# Where the velocity boundary layers of a flat channel merge

Gas enters a flat channel of height $H$ with the same velocity $U$ at every height. The walls slow it, and the slowed layers grow until they meet. This guide derives the distance to that meeting point, then shows why it is a lower estimate of the velocity entrance length.

## Premises and conventions

- The flow is steady, laminar and two-dimensional, with constant density $\rho$ and constant kinematic viscosity $\nu$.
- The gas does not slip at the walls, which begin at $x=0$. The distance from the nearer wall is $y$.
- The layers are slender, so Prandtl's boundary-layer equations apply.
- For the basic estimate, each layer grows as if the other wall were absent, under a core of constant velocity $U$.
- The Reynolds number uses the channel height: $Re_H=UH/\nu$.

## Step 1: reduce the layer to one equation

With constant core velocity the core pressure is constant, and the layer obeys

$$\frac{\partial u}{\partial x}+\frac{\partial v}{\partial y}=0,\qquad u\frac{\partial u}{\partial x}+v\frac{\partial u}{\partial y}=\nu\frac{\partial^2u}{\partial y^2}.$$

**Predict:** how should the thickness grow with $x$? Balance $U^2/x$ against $\nu U/\delta^2$ before reading on.

The balance gives $\delta\propto\sqrt{\nu x/U}$. This suggests the variables

$$\eta=y\sqrt{\frac{U}{\nu x}},\qquad \psi=\sqrt{\nu Ux}\,f(\eta),\qquad u=\frac{\partial\psi}{\partial y},\quad v=-\frac{\partial\psi}{\partial x}.$$

The stream function $\psi$ satisfies continuity identically. Since $\partial\eta/\partial x=-\eta/(2x)$, differentiation gives

$$u=Uf',\qquad v=\frac12\sqrt{\frac{\nu U}{x}}\,(\eta f'-f),$$

$$\frac{\partial u}{\partial x}=-\frac{U\eta f''}{2x},\qquad \frac{\partial u}{\partial y}=U\sqrt{\frac{U}{\nu x}}\,f'',\qquad \frac{\partial^2u}{\partial y^2}=\frac{U^2}{\nu x}f'''.$$

In the momentum equation the two terms with $\eta f'f''$ cancel. What remains is the Blasius equation,

$$f'''+\tfrac12ff''=0,\qquad f(0)=f'(0)=0,\qquad f'(\infty)=1.$$

## Step 2: choose the edge of the layer

The velocity approaches $U$ smoothly, so an edge needs a convention. Here it lies at $\eta=5$:

$$\delta(x)=5\sqrt{\frac{\nu x}{U}}.$$

**Predict:** what must you know to find $u/U$ at this edge?

You need $f'(5)$. Let $g(z)$ obey the same differential equation with $g(0)=g'(0)=0$ and $g''(0)=1$, and write $k=g'(\infty)$. Then

$$f(\eta)=k^{-1/2}\,g\!\left(k^{-1/2}\eta\right)$$

satisfies the Blasius equation and all three boundary conditions. A power series $g=\sum_n b_n(z-z_0)^n$ has coefficients fixed by

$$(n+3)(n+2)(n+1)\,b_{n+3}=-\frac12\sum_{j=0}^{n}(n-j+2)(n-j+1)\,b_j\,b_{n-j+2}.$$

A truncated series about $z_0=0$ carries the solution to $z=2$, and a second one about $z_0=2$ carries it to $z=3$. Beyond that point, dividing the differential equation by $g''$ and integrating gives

$$g''(z)=g''(3)\exp\!\left(-\frac12\int_3^z g\,dz'\right).$$

Replacing $g$ in this integral by its tangent at $z=3$ and integrating once more yields both $k$ and $g'(5/\sqrt k)$. The result is $u/U=f'(5)\approx$ 0.99. The chosen edge is therefore the place where the gas has nearly reached the core velocity.

## Step 3: let the layers meet

**Predict:** should you set $\delta=H$ or $\delta=H/2$?

Two equal layers share the height, so they meet when $2\delta=H$:

$$5\sqrt{\frac{\nu x_m}{U}}=\frac H2 .$$

Squaring gives $25\,\nu x_m/U=H^2/4$, and hence

$$\boxed{x_m=\frac{UH^2}{100\,\nu}=\frac{H\,Re_H}{100}}$$

At this point $\delta/x_m=50/Re_H$. The premise of slender layers therefore requires $Re_H\gg50$.

## Step 4: find what the constant core leaves out

**Predict:** gas near the walls has slowed, yet the same volume must pass every cross-section. What happens to the core?

It accelerates. To find the effect on the length, let the core velocity be $V(x)$ and assume a parabolic profile inside each layer:

$$\frac uV=2s-s^2,\qquad s=\frac y\delta .$$

Its displacement and momentum thicknesses are

$$\delta^*=\delta\int_0^1(1-2s+s^2)\,ds=\frac\delta3,\qquad
\theta=\delta\int_0^1(2s-s^2)(1-2s+s^2)\,ds=\frac{2\delta}{15}.$$

Put $a=H/2$ and $q=\delta/a$. Conservation of volume in half the channel, $V(a-\delta^*)=Ua$, gives

$$w(q)=\frac VU=\frac{3}{3-q}.$$

Kármán's momentum integral follows from the boundary-layer equations with Bernoulli's law in the core. The wall stress is $2\rho\nu V/\delta$, so it reads

$$\frac{d}{dx}\left(V^2\theta\right)+\delta^*V\frac{dV}{dx}=\frac{2\nu V}{\delta}.$$

With $X=\nu x/(Ua^2)$ this becomes

$$\frac{d}{dX}\left(\frac{2w^2q}{15}\right)+\frac q3\,w\frac{dw}{dX}=\frac{2w}{q}.$$

Use $q$ as the independent variable and multiply by $q/(2w)$:

$$\frac{dX}{dq}=q\left(\frac{w}{15}+\frac{3q}{10}\frac{dw}{dq}\right)
=\frac{q}{5(3-q)}+\frac{9q^2}{10(3-q)^2}.$$

**Predict:** does acceleration bring the meeting point closer or push it away?

For a constant core, $w=1$ and $dw/dq=0$, so $dX/dq=q/15$. With acceleration, $w>1$ and $dw/dq>0$ for every $q>0$. Each increase in thickness then takes a longer distance, and the meeting point moves downstream.

Integrating from $q=0$ to $q=1$ gives

$$X_p=\frac{41}{20}-\frac{24}{5}\ln\frac32,$$

and, because $a^2=H^2/4$,

$$x_p=\frac{X_p}{4}\,H\,Re_H .$$

The coefficient $X_p/4$ is 0.0259, compared with 0.0100 for $x_m$. Without acceleration, the same parabolic profile gives $X=1/30$, or $x=H\,Re_H/120$. Acceleration alone thus multiplies the length in this integral model by 3.11.

Parabolic layers under an accelerating core are compared with parabolic and Blasius layers under a constant core, by the distance $x/(H\,Re_H)$ at which each reaches the thickness $q=\delta/a$. The two constant-core curves stay close together up to the meeting point at $q=1$. The accelerating-core curve starts out with them and pulls away upward as the layers thicken, so most of the added length arises late in their growth.

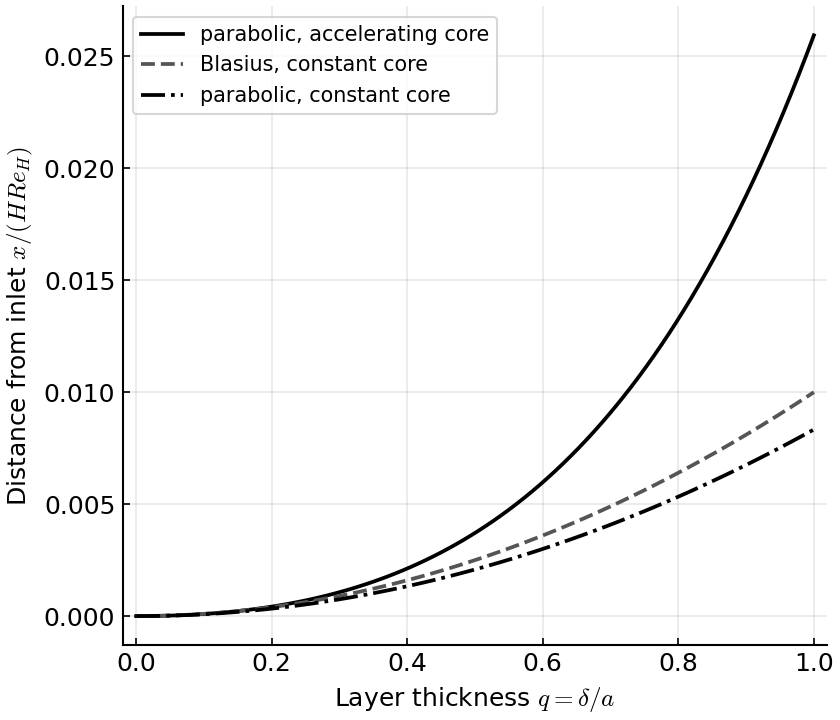

## Step 5: compare the profiles at the meeting point

**Predict:** what centre velocity does a fully developed parabola need if its mean is $U$?

The mean of $2s-s^2$ is $2/3$, so the centre velocity must be $3U/2$. In the integral model, $w(1)=3/2$: its layers meet exactly as the parabola is complete. In the Blasius construction the core velocity at $x_m$ is still $U$, so the flow must relax further before it is developed.

Both omissions, core acceleration and final relaxation, add length. In this sense $x_m$ is a lower estimate, and it lies below the integral-model length $x_p$.

## Numerical illustration: ammonia-rich gas in a GaN growth channel

Consider an unheated inlet section with height 1 cm, pressure 200 mbar, temperature 300 K and inlet velocity 4 m/s. The ammonia-rich mixture is modelled as an ideal gas of molecular mass $m=$ 17.031 amu, with an assumed dynamic viscosity $\mu=$ 10⁻⁵ Pa s. The lengths below are therefore those of the model gas.

**Predict:** which quantity do you need first? It is the density, because $\nu=\mu/\rho$:

$$\rho=\frac{pm}{k_BT},\qquad \nu=\frac{\mu k_BT}{pm}.$$

| Quantity | Value |
|---|---|
| Density $\rho$ | 0.137 kg/m³ |
| Kinematic viscosity $\nu$ | 0.732 cm²/s |
| Reynolds number $Re_H$ | 546 |
| Merging length $x_m$ | 5.46 cm |
| Integral-model length $x_p$ | 14.2 cm |

Two premises can be checked with these values. The layer slope $\delta/x_m$ is 0.0915, below one tenth. As the core accelerates from $U$ to $3U/2$, Bernoulli's law gives a pressure drop of $5\rho U^2/8$. Relative to the channel pressure this is 6.8 × 10⁻⁵, below one thousandth, which supports constant density at fixed temperature.

The estimate from merging Blasius layers is therefore **$x_m=$ 5.46 cm**. The integral model with an accelerating core places developed flow at 14.2 cm.